# Photoelectron recoil in a harmonic solid: moments of the line

A photoelectron carries momentum away, and the atom it leaves takes up the balance. In a crystal that atom is tied to its neighbours, so the kick can excite lattice vibrations, and the energy spent on them is missing from the electron. This tutorial derives the mean of that energy loss, its variance and skewness, and the fraction of electrons that leave the lattice energy unchanged. The example is the Si 2p line at high kinetic energy and low temperature.

## 1. Premises and conventions

1. The lattice starts in thermal equilibrium at temperature $T$. Its eigenstates $|i\rangle$ have energies $E_i$ and probabilities $w_i$, with $\sum_i w_i=1$.
2. The crystal is pinned as a whole, so every vibration has a positive frequency and every displacement is bounded in the mean square.
3. One atom of mass $M$ emits. Its core orbital moves rigidly with the nucleus.
4. The photoelectron is a plane wave of wave vector $\mathbf k$ in the crystal. Scattering by other atoms is left out.
5. The emission is sudden: the transition operator acts once on the lattice state.
6. The core hole leaves the forces between the atoms unchanged. Section 3 shows how the mean changes if this premise is dropped.
7. The wave vectors and the electronic amplitude are held fixed across the line, at their values for an unexcited lattice.

The energy given to the lattice is $E=E_f-E_i$, positive when the lattice gains energy. Let $K_0$ be the kinetic energy of an electron that leaves the lattice energy unchanged. Energy conservation then gives

$$K=K_0-E .$$

A positive mean of $E$ moves the line to lower kinetic energy, hence to higher apparent binding energy. For a spin–orbit doublet such as 2p, each component has its own $K_0$, and the derivation applies to each one.

## 2. From photoemission to a momentum kick

Let the emitting nucleus be at $\mathbf R$, the core orbital be $\varphi(\mathbf r-\mathbf R)$ and the photon wave vector be $\boldsymbol\kappa$. The light couples through $e^{i\boldsymbol\kappa\cdot\mathbf r}D$, where $D$ does not contain the position, as for $D\propto\boldsymbol\epsilon\cdot\mathbf p$ with polarisation $\boldsymbol\epsilon$. The electronic matrix element is

$$\int e^{-i\mathbf k\cdot\mathbf r}\,e^{i\boldsymbol\kappa\cdot\mathbf r}\,D\,\varphi(\mathbf r-\mathbf R)\,d^3r .$$

Substituting $\mathbf r=\mathbf R+\mathbf s$ turns it into

$$e^{i\mathbf Q\cdot\mathbf R}\int e^{i\mathbf Q\cdot\mathbf s}\,D\,\varphi(\mathbf s)\,d^3s,\qquad \mathbf Q=\boldsymbol\kappa-\mathbf k .$$

The remaining integral does not depend on $\mathbf R$. The lattice therefore feels the operator $e^{i\mathbf Q\cdot\mathbf R}$, which adds momentum $\hbar\mathbf Q$ to the atom: the photon momentum minus the electron momentum.

Write $\mathbf R=\mathbf R_0+\mathbf u$, where $\mathbf R_0$ is the rest position. The factor $e^{i\mathbf Q\cdot\mathbf R_0}$ has modulus one and drops out of the intensity. Let $u$ and $p$ be the components of the atom's displacement and momentum along $\mathbf Q$, and let $Q=|\mathbf Q|$. Fermi's golden rule gives the normalised distribution of lattice energy

$$P(E)=\sum_{i,f}w_i\,\bigl|\langle f|e^{iQu}|i\rangle\bigr|^2\,\delta(E-E_f+E_i).$$

Its integral is one, because the final states are complete and $e^{iQu}$ is unitary.

The recoil energy is defined as

$$E_R=\frac{\hbar^2Q^2}{2M}.$$

With $\vartheta$ the angle between photon beam and emission direction,

$$Q^2=k^2+\kappa^2-2k\kappa\cos\vartheta .$$

For an electron of mass $m$ and kinetic energy $K_0$, relativistic kinematics gives $\hbar^2k^2=2mK_0+K_0^2/c^2$. If the photon momentum and the term $K_0^2/c^2$ are dropped, the recoil energy becomes

$$E_R\simeq\frac{m}{M}K_0 .$$

## 3. Mean and variance for any binding

This section does not need harmonic forces. Let the lattice Hamiltonian be

$$H=\frac{p^2}{2M}+H_{\rm rest},$$

where $H_{\rm rest}$ holds the potential energy of all atoms and every other kinetic term. The potential depends on positions alone, so $H_{\rm rest}$ commutes with $u$.

**The shifted Hamiltonian.** Since $e^{-iQu}\,p\,e^{iQu}=p+\hbar Q$,

$$e^{-iQu}He^{iQu}=H+A,\qquad A=\frac{\hbar Q}{M}\,p+E_R .$$

**The mean.** For a starting state $|i\rangle$, summing over the final states gives

$$\sum_f(E_f-E_i)\bigl|\langle f|e^{iQu}|i\rangle\bigr|^2=\langle i|(H+A-E_i)|i\rangle=\langle i|A|i\rangle .$$

The momentum obeys $p=(iM/\hbar)[H,u]$. In an eigenstate of $H$ the expectation value of this commutator is $E_i\langle u\rangle-\langle u\rangle E_i=0$, so $\langle i|p|i\rangle=0$. Hence

$$\boxed{\;\langle E\rangle=E_R\;}$$

The spring constants, the temperature and the anharmonicity have all cancelled. The centroid shift is that of a free atom initially at rest, although the atom is bound.

**The variance.** The second moment for the state $|i\rangle$ is

$$\langle i|(H-E_i+A)^2|i\rangle .$$

When the square is expanded, each term other than $A^2$ has $(H-E_i)$ next to $|i\rangle$ or $\langle i|$ and vanishes. What remains is $\langle i|A^2|i\rangle$. Averaging over $w_i$ and using $\langle p\rangle=0$,

$$\langle E^2\rangle=E_R^2+\frac{\hbar^2Q^2}{M^2}\langle p^2\rangle .$$

Subtracting $\langle E\rangle^2=E_R^2$ gives

$$\boxed{\;\sigma^2=2E_R\,\frac{\langle p^2\rangle}{M}\;}$$

The width thus measures the momentum spread of the atom along $\mathbf Q$ before emission. It can be read as a Doppler width: the term $\hbar Qp/M$ in $A$ is the momentum transfer times the atom's velocity.

**If the core hole changes the forces.** Let the final Hamiltonian be $H+\Delta V$, with $\Delta V$ a function of positions. It commutes with $e^{iQu}$, so the mean becomes $E_R+\langle\Delta V\rangle$. The added term does not depend on $Q$, and the recoil part of the centroid is unchanged.

## 4. The whole line for harmonic forces

Now let the potential be quadratic in the displacements. Transforming the mass-weighted displacements to normal modes $s$ with frequencies $\omega_s$ gives

$$u=\sum_s e_s\sqrt{\frac{\hbar}{2M\omega_s}}\,(a_s+a_s^\dagger),\qquad \sum_s e_s^2=1 .$$

Here $e_s$ is the real component of the normalised mode vector on the emitting atom along $\mathbf Q$. The sum rule follows from the completeness of the mode vectors. The local density of modes is

$$g(\omega)=\sum_s e_s^2\,\delta(\omega-\omega_s),\qquad\int g(\omega)\,d\omega=1 .$$

**Characteristic function.** Define $\chi(t)=\int P(E)\,e^{iEt/\hbar}\,dE$. Inserting $P(E)$ and writing the energies as actions of $H$,

$$\chi(t)=\bigl\langle e^{-iQu(0)}\,e^{iQu(t)}\bigr\rangle,\qquad u(t)=e^{iHt/\hbar}\,u\,e^{-iHt/\hbar}.$$

Let $X=-iQu(0)$ and $Y=iQu(t)$. Both are linear in the ladder operators, so their commutator is a number and

$$e^Xe^Y=e^{X+Y}e^{[X,Y]/2}.$$

Bloch's theorem for a thermal harmonic state states that $\langle e^{L}\rangle=e^{\langle L^2\rangle/2}$ for any $L$ linear in the ladder operators. With $L=X+Y$ the exponents combine to $\tfrac12\langle X^2\rangle+\tfrac12\langle Y^2\rangle+\langle XY\rangle$. In equilibrium $\langle u(t)^2\rangle=\langle u^2\rangle$, so

$$\chi(t)=e^{C(t)-C(0)},\qquad C(t)=Q^2\langle u(0)u(t)\rangle .$$

**Inserting the modes.** A free mode evolves as $a_s(t)=a_se^{-i\omega_st}$. Its mean occupation is $n=1/(e^{\hbar\omega/kT}-1)$, where $k$ next to $T$ is Boltzmann's constant. With $\hbar Q^2/(2M\omega)=E_R/(\hbar\omega)$,

$$C(t)=E_R\int\frac{g(\omega)}{\hbar\omega}\Bigl[(n+1)e^{i\omega t}+n\,e^{-i\omega t}\Bigr]d\omega .$$

The first term creates a quantum and the second absorbs one.

**All cumulants.** The cumulants $c_j$ are defined by $\ln\chi=\sum_{j\ge1}c_j(it/\hbar)^j/j!$. Expanding the exponentials in $C(t)$ gives, whenever the integral exists,

$$c_j=E_R\int g(\omega)\,(\hbar\omega)^{j-1}\bigl[(n+1)+(-1)^jn\bigr]d\omega .$$

The first three are

$$c_1=E_R,$$

$$c_2=\sigma^2=E_R\int g(\omega)\,\hbar\omega\coth\frac{\hbar\omega}{2kT}\,d\omega,$$

$$c_3=E_R\int g(\omega)\,(\hbar\omega)^2\,d\omega .$$

The first repeats the centroid result. The second agrees with Section 3, because a harmonic mode has equal mean kinetic and potential energy, which gives

$$\frac{\langle p^2\rangle}{M}=\int g(\omega)\,\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}\,d\omega .$$

The third is positive, so the line is skewed towards larger energy loss, that is, towards lower kinetic energy.

**The classical limit.** Put $x=\hbar\omega/2kT$. As $x\to0$, $x\coth x\to1$. When $kT$ is large against all $\hbar\omega$, therefore, $\langle p^2\rangle/M\to kT$ and

$$\sigma^2\to2E_RkT .$$

For every $x>0$, $\tanh x<x$ and hence $x\coth x>1$. The classical expression is therefore a lower bound on the harmonic variance. Zero-point motion supplies the excess that survives on cooling.

## 5. The recoil-free weight

Some electrons leave the lattice energy unchanged. They form a sharp contribution $f_0\,\delta(E)$ to $P(E)$. A sharp contribution at $E=0$ appears in $\chi(t)$ as a constant, and its weight is the long-time average of $\chi(t)$.

For a large crystal, take $g(\omega)$ as continuous and proportional to $\omega^2$ near $\omega=0$. Since $n$ grows no faster than $1/\omega$ there, $g(\omega)(2n+1)/\omega$ is integrable. The Riemann–Lebesgue lemma then gives $C(t)\to0$ at long times, and

$$\boxed{\;f_0=e^{-C(0)}=e^{-Q^2\langle u^2\rangle}\;}$$

with

$$Q^2\langle u^2\rangle=E_R\int\frac{g(\omega)}{\hbar\omega}\coth\frac{\hbar\omega}{2kT}\,d\omega .$$

**Counting quanta.** Expanding the characteristic function gives

$$\chi(t)=e^{-C(0)}\sum_{m=0}^{\infty}\frac{C(t)^m}{m!}.$$

The term $m$ describes the exchange of $m$ quanta, created or absorbed. At $t=0$ its weight is $e^{-C(0)}C(0)^m/m!$, a Poisson distribution of mean $C(0)$. The exponent of the recoil-free weight is thus the mean number of quanta exchanged.

**Why the continuous spectrum matters.** Suppose instead that the atom has a single frequency $\omega_0$, and let $S=E_R/\hbar\omega_0$. Averaging $\chi(t)$ over one period gives

$$f_0=e^{-S(2n+1)}\,I_0\!\left(2S\sqrt{n(n+1)}\right),$$

where $I_0$ is the modified Bessel function. Creating one quantum and absorbing another of the same frequency returns the lattice to its original energy, and such events add to the sharp line. At $T=0$ the occupation vanishes, $I_0(0)=1$, and the two expressions agree. For $n>0$ the Bessel factor exceeds one. In a continuous spectrum these paired events spread over a range of energies and add no sharp weight.

## 6. Reading a measured line

Let the analyser response be independent of the recoil, normalised, centred on zero and of finite variance $\sigma_G^2$. The measured distribution is a convolution, so the characteristic functions multiply and the cumulants add:

$$\langle E\rangle_{\rm meas}=E_R,\qquad \sigma^2_{\rm meas}=\sigma^2+\sigma_G^2 .$$

The response widens the line without moving its centroid.

For two core lines from atoms $a$ and $b$ in a film stack, recoil changes the apparent binding-energy difference by $E_{R,a}-E_{R,b}$. At equal $Q$ this is

$$\frac{\hbar^2Q^2}{2}\left(\frac1{M_a}-\frac1{M_b}\right).$$

The line of the lighter atom moves further to higher apparent binding energy.

## 7. A Debye model for the numbers

To evaluate the integrals, assume the Debye form

$$g(\omega)=\frac{3\omega^2}{\omega_D^3}\quad(0<\omega<\omega_D),\qquad \hbar\omega_D=k\Theta,$$

for each direction of motion of the emitting atom. Put $y=\omega/\omega_D$ and $\tau=T/\Theta$. The integrals become

$$\sigma^2=3E_Rk\Theta\,J_3,\qquad Q^2\langle u^2\rangle=\frac{3E_R}{k\Theta}J_1,$$

$$J_r=\int_0^1y^r\coth\frac{y}{2\tau}\,dy .$$

Use $\coth(y/2\tau)=1+2/(e^{y/\tau}-1)$ and substitute $z=y/\tau$ in the thermal part. Its upper limit is then $1/\tau$. For small $\tau$ the limit can be moved to infinity, because the integrand decays exponentially. With $\int_0^\infty z\,dz/(e^z-1)=\pi^2/6$ and $\int_0^\infty z^3dz/(e^z-1)=\pi^4/15$,

$$J_1\simeq\frac12+\frac{\pi^2\tau^2}{3},\qquad J_3\simeq\frac14+\frac{2\pi^4\tau^4}{15}.$$

The third cumulant needs no thermal integral:

$$c_3=\frac35E_R(k\Theta)^2 .$$

At $T=0$ the variance is $\tfrac34E_Rk\Theta$. It stays finite, whereas $2E_RkT$ goes to zero.

## 8. Numerical illustration: Si 2p at 10000 eV and 20 K

**Inputs.** The electron energy is $K_0=$ 10000 eV, the temperature is 20 K and every silicon atom has mass 28.085 amu. The Debye temperature is 645 K (compiled value, Råsander 2015). The core-ionisation energy, measured from the same zero as $K_0$, is assumed to be 100 eV, which makes the photon energy 10100 eV. Emission is perpendicular to the photon beam, so $Q^2=k^2+\kappa^2$.

**Momentum transfer and centroid.** The electron wave vector is 51.5 Å⁻¹ and the photon wave vector is 5.12 Å⁻¹. Together they give $Q=$ 51.7 Å⁻¹ and

$E_R=$ 0.199 eV.

The estimate $(m/M)K_0$ gives 0.195 eV. The full value is larger by 2.0 %, from the relativistic term and the photon momentum. The centroid lies $E_R$ below $K_0$.

**Width and skewness.** Here $\tau=$ 0.0310. At this value the low-temperature forms of $J_1$ and $J_3$ agree with the full integrals to within one part in $10^6$. The Debye model gives the following values.

| Quantity | Value |
|---|---|
| $\langle p^2\rangle/M$ | 20.8 meV |
| $kT$ | 1.72 meV |
| Standard deviation $\sigma$ | 91.1 meV |
| Classical estimate $\sqrt{2E_RkT}$ | 26.2 meV |
| Skewness $c_3/\sigma^3$ | 0.488 |

The classical estimate is too small by a factor of 3.48 in the standard deviation. The difference is zero-point momentum, which cooling does not remove. With an assumed analyser response of standard deviation 0.1 eV, the measured standard deviation becomes 0.135 eV.

The Debye-model width levels off on cooling, while the classical estimate falls towards zero. Both are plotted against temperature without the analyser response, for the same emission geometry, with $K_0=$ 10000 eV and $\Theta=$ 645 K held fixed. On heating the two curves draw together, with the classical one always below.

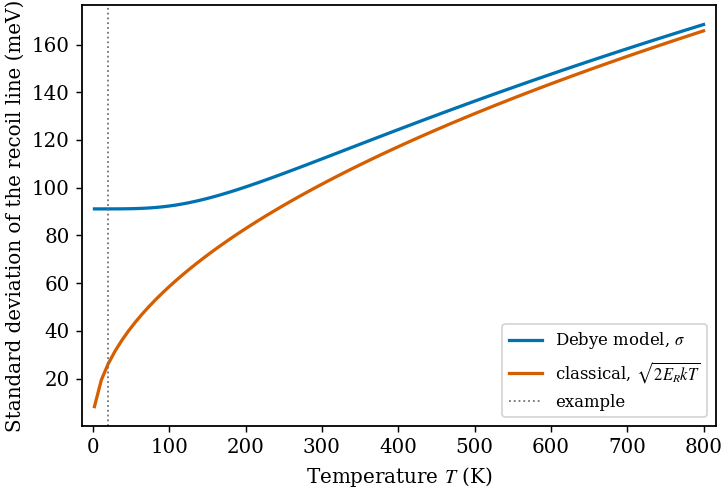

**Recoil-free weight.** The root-mean-square displacement along $\mathbf Q$ is 0.0450 Å. The mean number of quanta exchanged is $Q^2\langle u^2\rangle=$ 5.41, hence

$f_0=$ 0.447 %.

In this model, less than one electron in a hundred leaves the lattice energy unchanged. The centroid of the Si 2p recoil distribution is therefore 199 meV below the recoil-free energy, and nearly all of its weight comes from electrons that have exchanged energy quanta with the lattice.